# How thick can a selective CVD film grow before the dielectric exceeds a coverage limit?

## Question

I am modelling selective chemical vapour deposition (CVD) of tungsten on silicon contacts surrounded by thermal oxide. The metal is meant to grow on the silicon and leave the oxide bare. In my model, stray nuclei nevertheless appear at random on the oxide at a constant rate $J$ per unit area, and each spreads at a radial speed $G$. I have to stop the deposition before the covered fraction of the oxide exceeds a small limit $\varepsilon$.

I would like to derive the coverage and, for a film that thickens at the same speed $G$, the usable thickness:

$$\theta(t)=1-\exp\left(-\frac{\pi}{3}JG^2t^3\right),\qquad h\approx\left(\frac{3\varepsilon G}{\pi J}\right)^{1/3}.$$

Three things are unclear to me.

1. Nuclei cannot form on oxide that is already covered, and islands run into each other. How can so simple a formula account for both?
2. Why is there a cube root, and why is $G$ in the numerator when faster spreading covers the oxide sooner?
3. How small must $\varepsilon$ be, and what does meeting the limit tell me about the number of stray nuclei?

## Answer

The derivation rests on the probability that one fixed point of the oxide is still bare. That probability can be found without following any collision between islands. It gives the mean coverage, the coverage gives the time at which the deposition must stop, and that time gives the thickness.

### 1. Premises and conventions

**P1. Geometry.** The contacts and the dielectric lie in one plane. The dielectric is bare at $t=0$, when the deposition starts.

**P2. Nucleation.** On a bare element of dielectric of area $dA$, a nucleus appears during a time $dt$ with probability $J\,dA\,dt$, independently of what happens elsewhere or happened earlier. The rate $J$ is constant in space and time. It is counted per unit of *bare* area and has the dimension 1/(area × time).

**P3. Spreading.** A nucleus is born with zero size, and it neither moves nor dissolves. One born at position $\mathbf r$ and time $\tau$ covers, at time $t$, the disc of radius $G(t-\tau)$ about $\mathbf r$. The speed $G$ is the same constant for all islands. Where islands meet, the covered region is the union of their discs. Metal from a contact spreads over the adjoining dielectric at the same speed, forming a rim of width $Gt$.

**P4. Wanted growth.** The film on the contacts starts at $t=0$ and thickens at a constant speed $v$, so that its thickness is $h=vt$. The case in the question is $v=G$. I keep the two speeds apart at first because they enter the result differently.

**P5. Criterion.** Call the part of the dielectric farther than $Gt$ from every contact the *open field*. The coverage $\theta(t)$ is the mean fraction of the open field that lies under metal, seen from above. The deposition is acceptable as long as $\theta\le\varepsilon$, with $0<\varepsilon<1$.

By P5 the rims attached to the contacts do not count as stray metal. Since coverage is a projected area, the height and profile of the islands do not enter.

### 2. The region in which a nucleus can reach a given point

Fix a time $t$ and a point $\mathbf x$ in the open field. By P3, a nucleus born at $(\mathbf r,\tau)$ covers $\mathbf x$ at time $t$ when

$$|\mathbf r-\mathbf x|\le G\,(t-\tau),\qquad 0\le\tau\le t. \tag{1}$$

In the space with coordinates $(\mathbf r,\tau)$, this region is a cone. Its base is a disc of radius $Gt$ at $\tau=0$, and its apex is the point $\mathbf x$ at $\tau=t$. An early nucleus can reach $\mathbf x$ from far away, while a late one has to be born close by.

The cone meets neither a contact nor a rim. The point $\mathbf x$ is farther than $Gt$ from every contact, and a point of the cone at time $\tau$ is within $G(t-\tau)$ of $\mathbf x$. That point is therefore farther than $Gt-G(t-\tau)=G\tau$ from every contact, and $G\tau$ is the width of the rim at that time. In the open field we can thus reason as if the dielectric filled the whole plane.

### 3. Why covered oxide needs no separate treatment

Under P2 the real nuclei depend on one another, because an early island removes area on which later nuclei could have formed. This dependence can be removed by a construction.

Let *attempts* occur independently at the rate $J$ over the whole dielectric, covered or not. An attempt that lands on a bare spot becomes a real nucleus. An attempt that lands on a covered spot does nothing, and we call it a *phantom*. New attempts are independent of earlier ones, so each bare element receives real nuclei at the rate $J$. The real nuclei of this construction therefore obey P2.

**Claim.** The statement "$\mathbf x$ is covered at time $t$" is equivalent to the statement "the cone (1) contains at least one attempt, real or phantom".

Suppose first that $\mathbf x$ is covered. No rim reaches it, so it lies in the disc of a real nucleus. That nucleus satisfies (1), and it is an attempt.

Suppose conversely that the cone contains an attempt at $(\mathbf r_1,\tau_1)$. If the attempt is real, its disc covers $\mathbf x$. If it is a phantom, it landed inside the disc of an earlier real nucleus $(\mathbf r_0,\tau_0)$, which means

$$|\mathbf r_1-\mathbf r_0|\le G\,(\tau_1-\tau_0).$$

The triangle inequality then gives

$$|\mathbf x-\mathbf r_0|\le|\mathbf x-\mathbf r_1|+|\mathbf r_1-\mathbf r_0|\le G(t-\tau_1)+G(\tau_1-\tau_0)=G(t-\tau_0). \tag{2}$$

So the earlier real nucleus covers $\mathbf x$, and the claim is proved.

Equation (2) says that a disc grown from a phantom would stay inside the real disc in which it was born. Counting the phantoms therefore adds no covered area. The step uses the common speed in P3, which prevents the younger disc from overtaking the older one.

Collisions are accounted for as well, because the claim asks for *at least one* attempt. A point that lies in several discs is counted as covered once. This settles the first question.

### 4. The coverage

Let $X$ be the mean number of attempts in the cone. The slice between $\tau$ and $\tau+d\tau$ has the area $\pi G^2(t-\tau)^2$ and contains on average $J\pi G^2(t-\tau)^2\,d\tau$ attempts. Adding the slices, with the age $s=t-\tau$ as variable,

$$X(t)=\int_0^t J\pi G^2(t-\tau)^2\,d\tau=\pi JG^2\int_0^t s^2\,ds=\frac{\pi}{3}JG^2t^3. \tag{3}$$

The number $X$ is dimensionless. The same integral is the summed area of the discs of all attempts per unit area of dielectric, with overlaps counted repeatedly, so I call $X$ the *extended coverage*.

To find the probability that the cone is empty, divide it into $M$ cells of equal volume (area × time). For large $M$, each cell holds an attempt with probability $X/M$, up to terms that vanish faster than $1/M$. The attempts are independent, so the probabilities that the cells are empty multiply:

$$P_{\text{bare}}=\lim_{M\to\infty}\left(1-\frac{X}{M}\right)^M=e^{-X}. \tag{4}$$

This is the probability of zero events in a Poisson distribution of mean $X$.

It remains to pass from one point to an area. Let $\chi(\mathbf x)$ be 1 if $\mathbf x$ is covered and 0 if it is bare. The covered fraction of a region of area $A$ in the open field is

$$\Theta=\frac1A\int_A\chi(\mathbf x)\,d^2x. \tag{5}$$

By (4), the mean of $\chi$ is $1-e^{-X}$ at every point of the region. The mean of an integral is the integral of the mean, whether or not neighbouring points are correlated. Hence the mean of $\Theta$ is

$$\boxed{\;\theta(t)=1-e^{-X(t)}=1-\exp\left(-\frac{\pi}{3}JG^2t^3\right)\;} \tag{6}$$

This is the Kolmogorov–Johnson–Mehl–Avrami law for two dimensions and a constant nucleation rate. No assumption of small coverage has been used.

**A check through the moving edge.** The covered area grows at $G$ times the length of the edge between metal and bare dielectric. The circles of all attempts have, per unit area, the total length

$$\int_0^t J\,2\pi G(t-\tau)\,d\tau=\pi JGt^2.$$

A point on one of these circles belongs to the moving edge if no other disc covers it. The other attempts are independent of the one considered, so this has the probability $e^{-X}$. It follows that

$$\frac{d\theta}{dt}=G\cdot\pi JGt^2\cdot e^{-X},$$

which is the time derivative of (6).

### 5. The stopping time and the thickness

The coverage (6) rises monotonically from 0 towards 1. There is therefore a single time $t_\varepsilon$ at which it equals $\varepsilon$, and the criterion P5 is met for $t\le t_\varepsilon$. Setting $1-e^{-X}=\varepsilon$ and taking the logarithm gives

$$X(t_\varepsilon)=\Lambda,\qquad \Lambda\equiv-\ln(1-\varepsilon). \tag{7}$$

Insert (3) and solve for the time:

$$t_\varepsilon=\left(\frac{3\Lambda}{\pi JG^2}\right)^{1/3}. \tag{8}$$

By P4, the greatest acceptable thickness on the contacts is

$$h_\varepsilon=v\,t_\varepsilon=\left(\frac{3\Lambda v^3}{\pi JG^2}\right)^{1/3}. \tag{9}$$

For equal vertical and radial speeds, $v^3/G^2=G$, and

$$\boxed{\;h_\varepsilon=\left(\frac{3G}{\pi J}\,\ln\frac{1}{1-\varepsilon}\right)^{1/3}\qquad(v=G)\;} \tag{10}$$

Equations (8) and (9) hold under P1 to P5 for any $\varepsilon$ between 0 and 1. Equation (10) needs $v=G$ in addition.

### 6. Small allowed coverage

The logarithm has the series $\Lambda=\varepsilon+\varepsilon^2/2+\varepsilon^3/3+\dots$ Keeping its first term in (10) gives the formula in the question, which I denote by $h_0$:

$$\boxed{\;h_0=\left(\frac{3\varepsilon G}{\pi J}\right)^{1/3}\;} \tag{11}$$

Replacing $\Lambda$ by $\varepsilon$ amounts to imposing the limit on the extended coverage $X$ in place of the true coverage $\theta$, so that overlapping areas are counted more than once.

The error of this step can be bounded. Write

$$\Lambda=\int_0^\varepsilon\frac{du}{1-u}.$$

The integrand lies between 1 and $1/(1-\varepsilon)$, so $\varepsilon\le\Lambda\le\varepsilon/(1-\varepsilon)$. Since $h_\varepsilon/h_0=(\Lambda/\varepsilon)^{1/3}$, we obtain

$$h_0\le h_\varepsilon\le\frac{h_0}{(1-\varepsilon)^{1/3}}. \tag{12}$$

The left inequality shows that (11) errs on the safe side: a deposition stopped at $h_0$ has the coverage $1-e^{-\varepsilon}$, which is below $\varepsilon$. The right inequality says how small $\varepsilon$ has to be. For $h_0$ to fall short of $h_\varepsilon$ by no more than a fraction $\delta$ of $h_\varepsilon$, it suffices that $\varepsilon\le1-(1-\delta)^3$.

For the leading corrections, put $\Lambda/\varepsilon=1+w$ with $w=\varepsilon/2+\varepsilon^2/3+\dots$ and use $(1+w)^{1/3}=1+w/3-w^2/9+\dots$ The coefficient of $\varepsilon$ is $1/6$, and that of $\varepsilon^2$ is $1/9-1/36=1/12$:

$$\frac{h_\varepsilon}{h_0}=1+\frac{\varepsilon}{6}+\frac{\varepsilon^2}{12}+O(\varepsilon^3). \tag{13}$$

### 7. The cube root and the role of the growth speed

Equation (3) can be split into two factors:

$$X=(Jt)\times\frac{\pi(Gt)^2}{3}. \tag{14}$$

The first is the number of attempts per unit area. The second is their mean disc area: birth times are uniformly distributed between 0 and $t$, so radii are uniformly distributed between 0 and $Gt$, and the mean squared radius is $(Gt)^2/3$. One power of $t$ comes from the number of discs and two come from their area. Inverting $t^3$ produces the cube root.

The position of $G$ follows from (9), where $h_\varepsilon\propto v\,G^{-2/3}J^{-1/3}$. At fixed $v$ and $J$, faster spreading does reduce the usable thickness, as you expected. If $v$ and $G$ rise together, the available time falls as $G^{-2/3}$, but the film gains thickness in proportion to $G$, which leaves $G^{1/3}$.

The same conclusion follows on eliminating the time. For $v=G$, substituting $t=h/G$ in (3) gives

$$X=\frac{\pi}{3}\left(\frac{h}{\ell}\right)^3,\qquad \ell\equiv\left(\frac GJ\right)^{1/3}. \tag{15}$$

At a given film thickness the disc radii range from 0 to $h$ whatever the speed. A faster process reaches that thickness sooner and so collects fewer nuclei on the way. This settles the second question, and three consequences follow.

**The ratio $G/J$ sets the thickness.** For $v=G$, a change of conditions that multiplies $J$ and $G$ by the same factor changes the process time and leaves $h_\varepsilon$ as it was. Doubling $h_\varepsilon$ at a fixed limit requires an eightfold increase of $G/J$.

**A target thickness sets a ceiling on the nucleation rate.** To reach a thickness $h_T$ we need $h_\varepsilon\ge h_T$. Solving (10) for $J$ gives

$$J\le J_{\max}=\frac{3\Lambda G}{\pi h_T^3},\qquad\frac{J}{J_{\max}}=\left(\frac{h_T}{h_\varepsilon}\right)^3. \tag{16}$$

**Temperature acts through a difference of activation energies.** Add the premise that $J\propto e^{-E_J/k_BT}$ and $v=G\propto e^{-E_G/k_BT}$ with constant prefactors, where $T$ is the temperature and $k_B$ is Boltzmann's constant. Then (10) gives

$$h_\varepsilon\propto\exp\left(\frac{E_J-E_G}{3k_BT}\right),\qquad\frac{d\ln h_\varepsilon}{dT}=-\frac{E_J-E_G}{3k_BT^2}. \tag{17}$$

Cooling increases the usable thickness if $E_J>E_G$ and reduces it if $E_J<E_G$.

### 8. What the limit says about the number of nuclei

An attempt at time $\tau$ becomes a real nucleus if its spot is bare, which has the probability $e^{-X(\tau)}$. Let $n(t)$ be the mean number of real nuclei per unit area of the open field, with nuclei counted separately even after their islands have merged. With $u=\tau/t$ we have $X(\tau)=X(t)\,u^3$, and so

$$n(t)=J\int_0^te^{-X(\tau)}\,d\tau=Jt\int_0^1e^{-Xu^3}\,du=Jt\;\frac{\gamma(1/3,X)}{3X^{1/3}}. \tag{18}$$

In the last two forms $X$ stands for $X(t)$. The final step substitutes $z=Xu^3$ and uses the lower incomplete gamma function $\gamma(a,X)=\int_0^Xz^{a-1}e^{-z}\,dz$.

The integrand $e^{-Xu^3}$ lies between $e^{-X}=1-\theta$ and 1, so $(1-\theta)Jt\le n\le Jt$. At the stopping time, with $v=G$, equation (14) gives $Jt_\varepsilon=3\Lambda/(\pi h_\varepsilon^2)$. Therefore

$$(1-\varepsilon)\,\frac{3\Lambda}{\pi h_\varepsilon^2}\le n(t_\varepsilon)\le\frac{3\Lambda}{\pi h_\varepsilon^2}. \tag{19}$$

A process run up to the limit thus leaves, for small $\varepsilon$, about $3\varepsilon/(\pi h_\varepsilon^2)$ nuclei per unit area, with radii up to the thickness of the wanted film.

Demanding that a patch carry *no* nucleus is a different criterion. Take an isolated patch of dielectric of area $A_p$, meaning one that no metal enters from outside. The first attempt on it lands on a bare spot and is real. The argument of (4), applied to the mean number of attempts $JA_pt$, gives the probability of at least one nucleus:

$$p=1-e^{-JA_pt}. \tag{20}$$

If $p$ must stay below a limit $p_{\max}$, the thickness must stay below $-v\ln(1-p_{\max})/(JA_p)$. This is linear in $v/J$ and depends on the size of the patch, whereas (10) is a cube root and contains no area.

### 9. Scatter about the mean coverage

The criterion P5 concerns the mean $\theta$, while a particular region has the random coverage $\Theta$ of (5). Its variance is

$$\sigma^2=\frac1{A^2}\int_A\int_A\operatorname{Cov}\big[\chi(\mathbf x),\chi(\mathbf x')\big]\,d^2x\,d^2x'.$$

Two points more than $2Gt$ apart have disjoint cones. Their states are independent, and their covariance is zero. For closer points, the Cauchy–Schwarz inequality bounds the covariance by the variance of $\chi$, which is $\theta(1-\theta)$. For each $\mathbf x$, these closer points occupy an area of at most $\pi(2Gt)^2$. Hence $\sigma^2\le4\pi G^2t^2\,\theta(1-\theta)/A$, or

$$\frac{\sigma}{\theta}\le2Gt\,\sqrt{\frac{\pi(1-\theta)}{\theta A}}. \tag{21}$$

The relative scatter tends to zero as the area grows. The mean coverage therefore describes an individual region when $\theta A\gg4\pi(Gt)^2$.

### 10. How the exponent depends on the nucleation premise

The cube root comes from the steady supply of nuclei in P2. To see this, suppose that in addition a number $N_0$ of nuclei per unit area is present at $t=0$, placed independently at random and with zero size. The base of the cone contains on average $N_0\pi G^2t^2$ of them. They are independent of the later attempts, so the two probabilities of finding none multiply, and the exponents add:

$$\theta=1-e^{-X},\qquad X=\pi N_0G^2t^2+\frac{\pi}{3}JG^2t^3. \tag{22}$$

For $J=0$ and $v=G$, the condition $X=\Lambda$ now gives $h_\varepsilon=\sqrt{\Lambda/(\pi N_0)}$. This is a square root, and it does not depend on the growth speed. With both kinds of nuclei present, differentiation of (22) gives

$$\frac{d\ln X}{d\ln t}=2+\frac{Jt}{3N_0+Jt}. \tag{23}$$

A plot of $\ln[-\ln(1-\theta)]$ against $\ln t$ therefore has slope 3 under P1 to P5, slope 2 if all nuclei are present from the start, and a slope between these values for a mixture.

### 11. Numerical illustration: tungsten on silicon contacts beside thermal oxide

Take a model system in which tungsten grows on silicon contacts and stray tungsten nucleates on the surrounding thermal oxide according to P1 to P5, with no nuclei present at the start. Assume equal growth speeds $v=G$ of 1.0 nm/s, and assume a nucleation rate $J$ of 1.0 × 10⁴ cm⁻² s⁻¹. Both are round model parameters, so the results below belong to the model and are not measured properties of tungsten on oxide. Let the allowed coverage $\varepsilon$ be 0.001.

**Usable thickness.** The length $\ell$ of (15) is 2154 nm. Equation (8) gives a stopping time of 212 s, and (10) gives a usable thickness of **212 nm**.

To five figures, $h_\varepsilon$ is 212.19 nm, and the small-coverage formula (11) gives 212.16 nm. The relative excess $h_\varepsilon/h_0-1$ is 1.67 × 10⁻⁴. It agrees with the term $\varepsilon/6$ of (13), which is 1.67 × 10⁻⁴, and lies below the bound of 3.34 × 10⁻⁴ set by (12).

**Dependence on the limit.** For the same $J$ and $G$, equations (8), (10), (11) and (18) give:

| Limit $\varepsilon$ | $t_\varepsilon$ (s) | $h_\varepsilon$ (nm) | $h_0$ (nm) | $n(t_\varepsilon)$ (cm⁻²) |
|---|---|---|---|---|
| 0.0001 | 98 | 98.5 | 98.5 | 9.85 × 10⁵ |
| 0.001 | 212 | 212.2 | 212.2 | 2.12 × 10⁶ |
| 0.01 | 458 | 457.8 | 457.1 | 4.57 × 10⁶ |
| 0.1 | 1002 | 1002.0 | 984.7 | 9.76 × 10⁶ |

Each tenfold relaxation of the limit multiplies $h_0$ by 2.15.

**State of the oxide at the limit.** Return to the limit of 0.001. At the stopping time, the open field is the oxide more than 212 nm from every contact. A square of it with a side of 0.1 cm carries on average 2.12 × 10⁴ nuclei, and by (21) the standard deviation of its coverage is at most 2.38 % of the mean. By (20), an isolated square patch with a side of 3000 nm carries at least one nucleus with probability 0.174.

**A thicker target.** Suppose the contacts need 400 nm of tungsten. This takes 400 s, after which (6) gives a coverage of 0.668 %, above the allowed 0.10 %. By (16), meeting the limit at this thickness requires $G/J$ to be larger by a factor of 6.70. At the assumed growth speed, the nucleation rate on the oxide must be no more than 1490 cm⁻² s⁻¹.

The coverage rises as $h^3$, a straight line on logarithmic axes, and bends away from the extended coverage $X$ only as $h$ approaches $\ell$, far above the limit $\varepsilon$ of 0.001. The curves show (6) and (15) against the film thickness for $v=G$ of 1.0 nm/s and the assumed $J$ of 1.0 × 10⁴ cm⁻² s⁻¹, together with (6) for $J_{\max}$. Lowering the nucleation rate to $J_{\max}$ shifts the curve to the right without changing its shape, so that it crosses the limit at the target of 400 nm instead of at 212 nm.

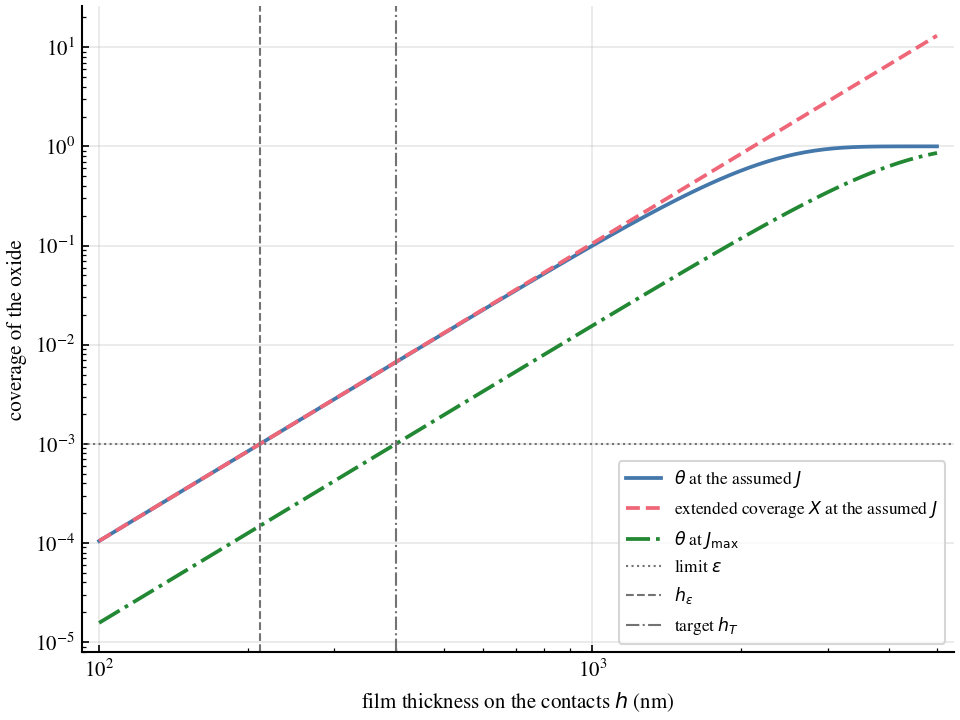

